# The largest single-trap step when traps do not share one mean

## Where the common mean enters

Take a NAND flash block with a fixed number $M$ of active traps. Each trap shifts the threshold voltage of its cell by a step $\Delta V>0$, whose mean is $\eta$. Write $x=\Delta V/\eta$, and let $S(x)$ be the probability that a step exceeds $x$. If the steps are independent and identically distributed, the largest scaled step $X$ stays below $x$ with probability $[1-S(x)]^M$. Its moments over an ensemble of blocks are therefore

$$\langle X^n\rangle=\int_0^\infty n x^{n-1}\left\{1-[1-S(x)]^M\right\}dx. \tag{1}$$

The assumption examined here enters next: **every trap draws its step from an exponential distribution with the same mean**. Then $S=e^{-x}$, and $X$ has the density

$$p_0(x)=Me^{-x}(1-e^{-x})^{M-1}.$$

To find its moments, climb through the steps in ascending order, starting from zero. An exponential distribution has no memory, so when $k$ steps remain, the gap to the next is exponential with mean $1/k$, independently of earlier gaps. The common mean makes this true whichever $k$ traps remain.

Thus $X$ is a sum of $M$ independent gaps, and their cumulants add. With

$$H=\sum_{k=1}^M\frac1k,\qquad B=\sum_{k=1}^M\frac1{k^2},\qquad C=\sum_{k=1}^M\frac1{k^3},$$

the first three cumulants are $H$, $B$ and $2C$. Using a subscript 0 for the common-mean model,

$$\langle X\rangle_0=H,\qquad \langle X^2\rangle_0=H^2+B,\qquad \langle X^3\rangle_0=H^3+3HB+2C. \tag{2}$$

The largest step has mean $\mu_0=\eta H$ and standard deviation $\sigma_0=\eta\sqrt B$. For large $M$ these approach $\eta(\ln M+\gamma)$ and $\pi\eta/\sqrt6$, where Euler's constant $\gamma$ is 0.577, and $C$ tends to $\zeta(3)$.

## Letting the mean vary

Place each trap in a separate cell, and give that cell its own mean step $\eta(1+\varepsilon)$. The deviations $\varepsilon$ are drawn independently from one distribution, symmetric about zero, with variance $s^2$ and $|\varepsilon|<1$. The mean over all traps remains $\eta$. Equation (1) still applies, now with

$$S(x)=\left\langle e^{-x/(1+\varepsilon)}\right\rangle_\varepsilon.$$

Expand in $s$, holding $M$ and the shape of the distribution of $\varepsilon$ fixed. The second derivative of the exponential with respect to $\varepsilon$ is $(x^2-2x)e^{-x}$ at $\varepsilon=0$, and odd powers average to zero. Hence

$$S(x)=e^{-x}\left[1+s^2g(x)\right]+O(s^4),\qquad g(x)=\tfrac12x^2-x. \tag{3}$$

Since $g>0$ for $x>2$, the probability of exceeding any given level above twice the mean rises at this order.

## The first correction

A small change $\delta S$ changes the braces in Eq. (1) by $M(1-S)^{M-1}\delta S$. With $\delta S=s^2e^{-x}g$, this equals $s^2p_0g$, so the correction is an average over the uncorrected density:

$$\delta\langle X^n\rangle=ns^2\left\langle X^{n-1}g(X)\right\rangle_0.$$

For $n=1$, Eq. (2) gives the shift of the expected largest step:

$$\boxed{\delta\mu=\frac{\eta s^2}{2}\left(H^2+B-2H\right)}. \tag{4}$$

The bracket equals $(H-1)^2+(B-1)$. It vanishes for $M=1$ and is positive for $M\ge2$. At this order, therefore, the common-mean formula underestimates the largest of several steps.

For $n=2$, the change is $s^2(\langle X^3\rangle_0-2\langle X^2\rangle_0)$. Subtracting $2H\,\delta\langle X\rangle$ leaves a change of $2s^2[(H-1)B+C]$ in the variance of $X$, so

$$\frac{\delta\sigma}{\sigma_0}=s^2\left(H-1+\frac CB\right). \tag{5}$$

For large $M$, the density $p_0$ is concentrated near $x=H$, where the relative correction in Eq. (3) is about $(sH)^2/2$. The small parameter is thus $sH$: the larger the block, the more a given spread matters.

## Size in the flash block

Take $\eta$ = 10 mV. For the model block, assume 1 × 10⁶ active traps and a relative spread $s$ = 0.05. The large-$M$ forms give $\mu_0$ = 143.9 mV and $\sigma_0$ = 12.8 mV.

Equation (4) raises the expected largest step by **2.25 mV**, or 1.6 %. Equation (5) raises its standard deviation by 0.45 mV, or 3.5 %.

Here $sH$ = 0.72, so the higher orders need checking. Assume that $\varepsilon=+s$ or $-s$ with equal probability, which gives

$$S(x)=\tfrac12\left[e^{-x/(1+s)}+e^{-x/(1-s)}\right], \tag{6}$$

and integrate Eq. (1) numerically. The table compares the shifts, in mV, for three assumed spreads.

| $s$ | $\delta\mu$, Eq. (4) | $\delta\mu$, integrated | $\delta\sigma$, Eq. (5) | $\delta\sigma$, integrated |
|---|---|---|---|---|
| 0.02 | 0.360 | 0.356 | 0.0725 | 0.0707 |
| 0.05 | 2.25 | 2.12 | 0.453 | 0.394 |
| 0.1 | 9.00 | 7.29 | 1.81 | 1.16 |

The first correction overstates both shifts in every row. For the mean, the excess is 6.3 % of the integrated shift in the middle row and 23 % in the last.

The shifts $\delta\mu$ and $\delta\sigma$ are plotted against the spread $s$ for $\eta$ = 10 mV and $M$ = 1 × 10⁶, both from Eqs. (4) and (5) and by integration with Eq. (6). The first correction follows the integrated curves at small $s$ and rises increasingly above them as $s$ approaches and passes 0.069, where $sH=1$. In relative terms, it departs sooner for the standard deviation than for the mean.

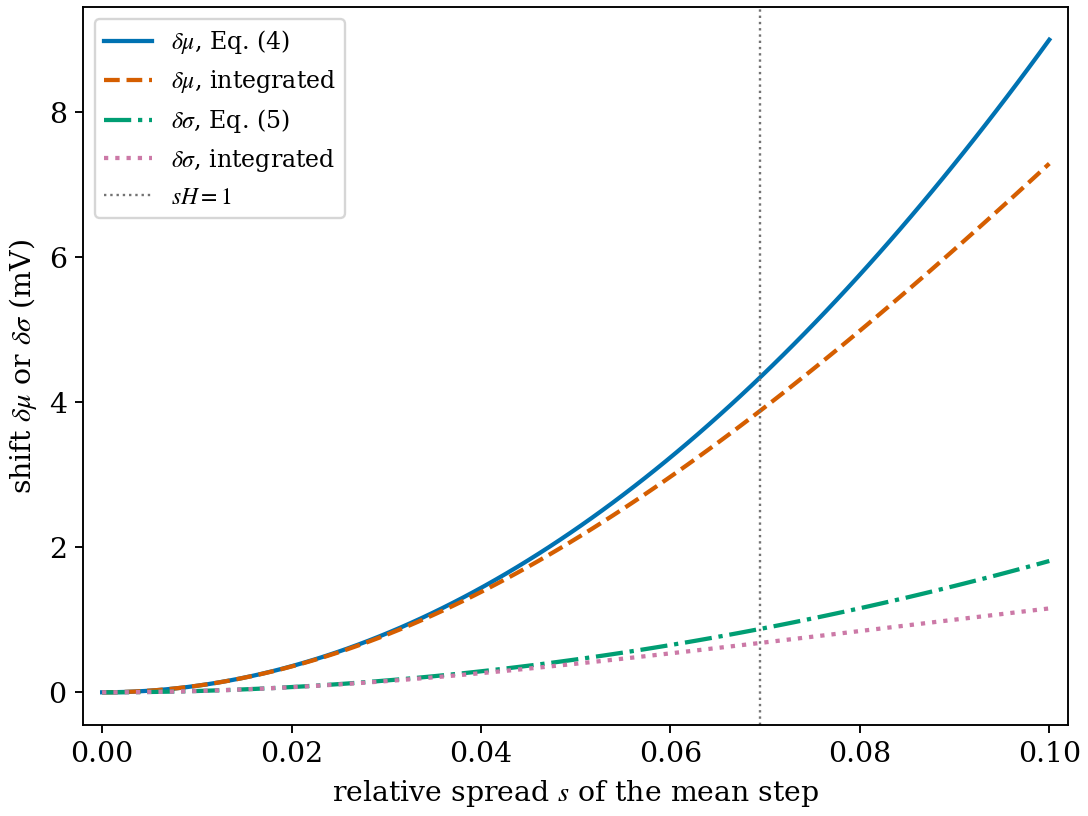

## Consequence for a voltage margin

Choose a margin that the largest step exceeds in a fraction $q$ of blocks. The common-mean model puts it at $\eta x_0$, with

$$x_0=-\ln\left[1-(1-q)^{1/M}\right].$$

Keeping $q$ fixed means keeping $S$ fixed. By Eq. (3), the margin must then rise by $\eta s^2g(x_0)$ to first order in $s^2$.

For $q$ = 1 % and $s$ = 0.05, the uncorrected margin is 184.2 mV. The first correction adds 3.8 mV, and solving with Eq. (6) adds 3.4 mV. If the margin is left uncorrected, Eq. (6) puts the largest step above it in 1.39 % of the model blocks.